# When a change of zero does move the hull: Li–Si from raw total energies

Adding a fixed energy per atom of each element to all phases leaves the convex hull's stability verdicts unchanged. This page isolates one assumption behind that statement: **the energy added per atom of an element is the same in every phase**. Below, the assumption is dropped, the first correction is derived, and its size is computed for a model Li–Si data set with two pseudopotential zeros.

## Conventions

The list of phases is finite and contains each pure element. Phase $k$ has atom fractions $x_{ik}$ of the elements $i$, with $\sum_i x_{ik}=1$, and an energy $E_k$ **per atom**. Stability is judged by energy alone.

A mixture with atom weights $\lambda_k\ge 0$ has composition $x_i=\sum_k\lambda_k x_{ik}$ and energy $\sum_k\lambda_k E_k$. The hull energy $H(x)$ is the lowest energy of any mixture with composition $x$. The energy above hull is $\Delta_k=E_k-H(x_k)$.

A facet $F$ is a set of as many phases as there are elements, with linearly independent compositions, for which chemical potentials $\mu_i$ exist such that

$$\sum_i\mu_i x_{ij}=E_j\ \ (j\in F),\qquad \sum_i\mu_i x_{ik}\le E_k\ \ (\text{all }k). \tag{1}$$

For compositions that mix from the phases of $F$, the hull energy is $H(x)=\sum_i\mu_i x_i$. In a binary system a facet is a tie-line.

## Where the assumption enters

Add $\sum_i a_i x_{ik}$ to each $E_k$. Formation energies are the case $a_i=-e_i$, with $e_i$ the energy per atom of the elemental reference. A mixture of composition $x$ then gains

$$\sum_k\lambda_k\sum_i a_i x_{ik}=\sum_i a_i\sum_k\lambda_k x_{ik}=\sum_i a_i x_i. \tag{2}$$

The gain depends on the composition and not on the choice of phases. All mixtures competing at $x$ move together, so the same mixture wins. Vertices, tie-lines and $\Delta_k$ are unchanged. Conditions (1) hold again with $\mu_i+a_i$ in place of $\mu_i$. A balanced reaction conserves the atoms of each element, so its energy is unchanged too.

The assumption is used at the first equals sign of (2), where $a_i$ is taken out of the sum over phases. That step requires that $a_i$ carry no phase index.

## The first correction

Now let the constant depend on the phase, $a_{ik}$. Choose a common part $a_i$ and collect the rest in a residual per atom:

$$E'_k=E_k+\sum_i a_i x_{ik}+r_k,\qquad r_k=\sum_i(a_{ik}-a_i)\,x_{ik}.$$

By (2), the common part does nothing to the hull's verdicts. For the residual, take a facet $F$ of the old hull and solve $\sum_i m_i x_{ij}=r_j$ for $j\in F$. The solution is unique because the compositions in $F$ are linearly independent. The new potentials

$$\mu'_i=\mu_i+a_i+m_i$$

satisfy the equalities in (1) for the new energies. The inequalities also hold, and $F$ remains a facet, as long as

$$E_k-\sum_i\mu_i x_{ik}+r_k-\sum_i m_i x_{ik}\ \ge 0\quad\text{for all }k. \tag{3}$$

Let phase $p$ have a composition that mixes from $F$ with weights $\lambda_j$. Then $\sum_i m_i x_{ip}=\sum_{j\in F}\lambda_j r_j$, and subtracting the new hull energy from $E'_p$ gives

$$\boxed{\;\Delta'_p=\Delta_p+r_p-\sum_{j\in F}\lambda_j r_j\;} \tag{4}$$

The correction is the residual of the phase minus the residual of the mixture it competes with. If every phase outside $F$ starts strictly above the plane of $F$, condition (3) holds for all sufficiently small residuals. Equation (4) is then the first-order correction, and no higher order appears until (3) fails.

### Lowest order in composition

For Li–Si, write $x$ for the Si fraction. Suppose the offset of an atom depends smoothly on the composition of its phase. To first order in the fraction of the other element,

$$a_{\mathrm{Si}}(x)=a_{\mathrm{Si}}+g_{\mathrm{Si}}(1-x),\qquad a_{\mathrm{Li}}(x)=a_{\mathrm{Li}}+g_{\mathrm{Li}}\,x.$$

Weighting these by the atom fractions gives

$$r(x)=g\,x(1-x),\qquad g=g_{\mathrm{Si}}+g_{\mathrm{Li}}.$$

The residual is zero for both elements, so $r(x)$ is also the change in the formation energy. For a phase at $x$ above the tie-line from $x_a$ to $x_b$, the weights are $\lambda_a=(x_b-x)/(x_b-x_a)$ and $\lambda_b=(x-x_a)/(x_b-x_a)$. Equation (4) becomes

$$\Delta'=\Delta+g\,(x-x_a)(x_b-x). \tag{5}$$

Solving for $m_i$ on the same tie-line gives

$$m_{\mathrm{Li}}=g\,x_a x_b,\qquad m_{\mathrm{Si}}=g\,(1-x_a)(1-x_b). \tag{6}$$

The product in (5) is the variance of composition in the competing mixture, $\sum_j\lambda_j(x_j-x)^2$. The same variance multiplies $g$ for a mixture of any number of phases. Since a variance is not negative, the sign of $g$ decides what can happen:

- **$g<0$:** each phase is lowered relative to its competing mixtures. Old vertices stay, and new ones can appear.
- **$g>0$:** each phase is raised relative to its competing mixtures. Vertices can be lost, and no phase above the hull can join it.

## How large it is in Li–Si

The following is a model system. Its phases, compositions and energies are assumed, so the results belong to the model and not to the real compounds.

Set A has assumed elemental energies of −2 eV per atom for Li and −5 eV per atom for Si. Set B uses other pseudopotentials, whose zeros differ from those of set A by an assumed $a_{\mathrm{Li}}=$ −200 eV and $a_{\mathrm{Si}}=$ −100 eV. The composition dependence of the offsets is an assumed $g=$ −60 meV.

In the table, $h$ is the assumed formation energy in set A. The raw energies are $E^A=(1-x)e_{\mathrm{Li}}+x\,e_{\mathrm{Si}}+h$ and $E^B=E^A+(1-x)a_{\mathrm{Li}}+x\,a_{\mathrm{Si}}+r(x)$. All energies are per atom.

| Phase | $x$ | $h$ (eV) | $E^A$ (eV) | $E^B$ (eV) | $\Delta^A$ (meV) | $\Delta^B$ (meV) |
|---|---|---|---|---|---|---|
| Li | 0 | 0 | -2.00000 | -202.00000 | 0 | 0 |
| Li₃Si | 1/4 | −0.200 | -2.95000 | -177.96125 | 0 | 0 |
| Li₂Si | 1/3 | −0.202 | -3.20200 | -169.88200 | 4.67 | 3.83 |
| LiSi | 1/2 | −0.220 | -3.72000 | -153.73500 | 0 | 0 |
| LiSi₃ | 3/4 | −0.105 | -4.35500 | -129.36625 | 5.00 | 1.25 |
| Si | 1 | 0 | -5.00000 | -105.00000 | 0 | 0 |

Both sets have the same vertices and tie-lines. The large zeros have dropped out, and what remains in $\Delta$ is the term in $g$.

**LiSi₃** competes with LiSi and Si. By (5), its energy above hull changes by $g/16$, which is −3.75 meV. Its formation energy changes by $3g/16$, or −11.2 meV. One third of the formation-energy change survives in $\Delta$.

**Li₂Si** competes with Li₃Si and LiSi, which are closer together in composition. Its energy above hull changes by $g/72$, or −0.833 meV, while its formation energy changes by $2g/9$, or −13.3 meV. One sixteenth survives.

**A reaction energy** inherits the same correction. For LiSi₃ → LiSi + 2 Si, the energy per formula unit of LiSi₃ is $-4\Delta$, because the formula unit holds four atoms. It is −20.0 meV in set A and −5.00 meV in set B.

**The chemical potentials** shift by $a_i$ plus the terms in (6):

| Tie-line | $m_{\mathrm{Li}}$ (meV) | $m_{\mathrm{Si}}$ (meV) |
|---|---|---|
| Li – Li₃Si | 0 | -45.0 |
| Li₃Si – LiSi | -7.5 | -22.5 |
| LiSi – Si | -30.0 | 0 |

Subtracting the elemental energies of set B removes the $a_i$ from the potentials but leaves these terms, since $r=0$ for the elements.

### When the verdict changes

Setting $\Delta'=0$ in (5) gives the value of $g$ at which a phase reaches its tie-line:

$$g_0=-\frac{\Delta}{(x-x_a)(x_b-x)}.$$

For LiSi₃ this is −80.0 meV, and for Li₂Si it is −336 meV. As $g$ is made more negative, LiSi₃ is therefore the first to reach the hull. Beyond its $g_0$, condition (3) fails for the tie-line LiSi–Si, and LiSi₃ becomes a new vertex.

$g$ is varied in the plot, which shows the right side of (5) for both phases, with the compositions and the formation energies $h$ of set A held fixed. LiSi₃ starts slightly higher at $g=0$ but falls more steeply, so it crosses its old tie-line well before Li₂Si does. At the value of set B, $g=$ −60 meV, both phases are still above their tie-lines.

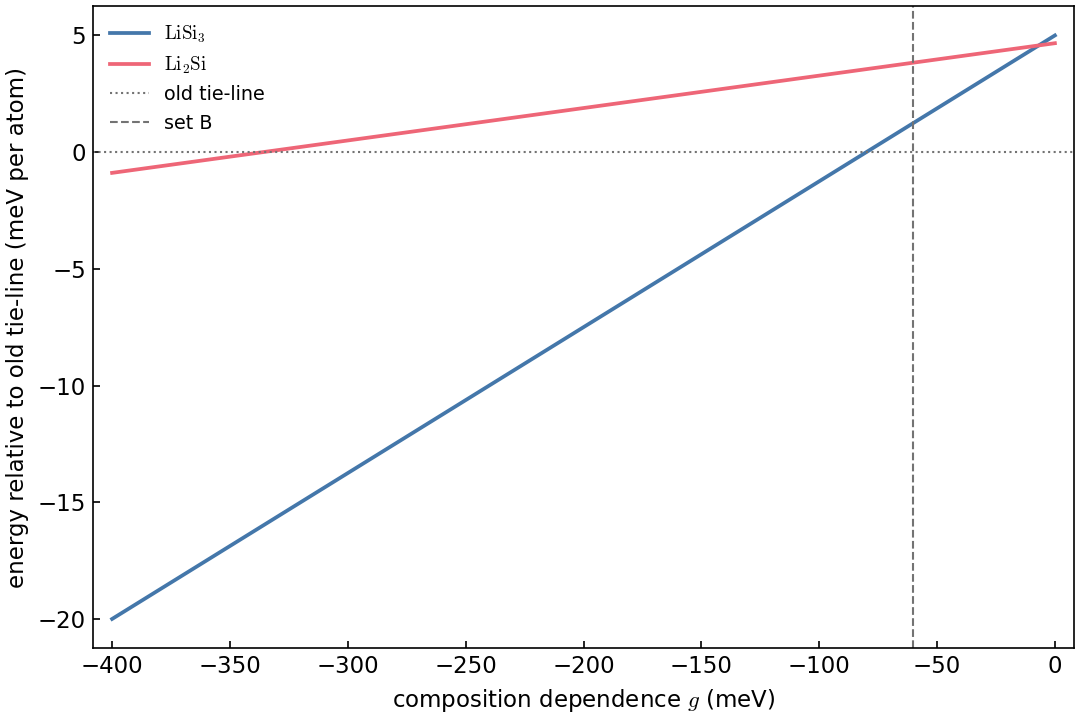

## One entry from the wrong set

The assumption can also be broken by mixing data. Keep set A for every phase except LiSi₃, and take that one entry from set B. With set A as the baseline, the common part is $a_i=0$. The whole difference $E^B-E^A$ of LiSi₃ is now its residual, and all other residuals are zero.

The right side of (4) becomes −125.0 eV. A negative value means that the entry lies below the old hull, so (3) fails and the hull must be rebuilt. In the rebuilt hull, LiSi is no longer a vertex. It lies 83.2 eV per atom above the new tie-line between Li and LiSi₃.

Subtracting elemental references from set A cannot repair this, because that subtraction is linear in composition and leaves every $\Delta$ as it was. The entry must first be brought to the zeros of set A by subtracting $(1-x)a_{\mathrm{Li}}+x\,a_{\mathrm{Si}}$, with $a_i$ taken as the difference between the elemental energies of the two sets. What is left is $r(x)$, here −11.2 meV. The other residuals are zero in this mixed list, so (4) passes all of $r(x)$ on to $\Delta$. The entry then lies −6.25 meV relative to the old hull. The negative sign makes LiSi₃ a vertex, although it is above the hull in set A and in set B.

Using one set for every phase, the residuals of LiSi₃ and its competitors partly cancel. Aligning a single entry removes the zeros but gives up that cancellation.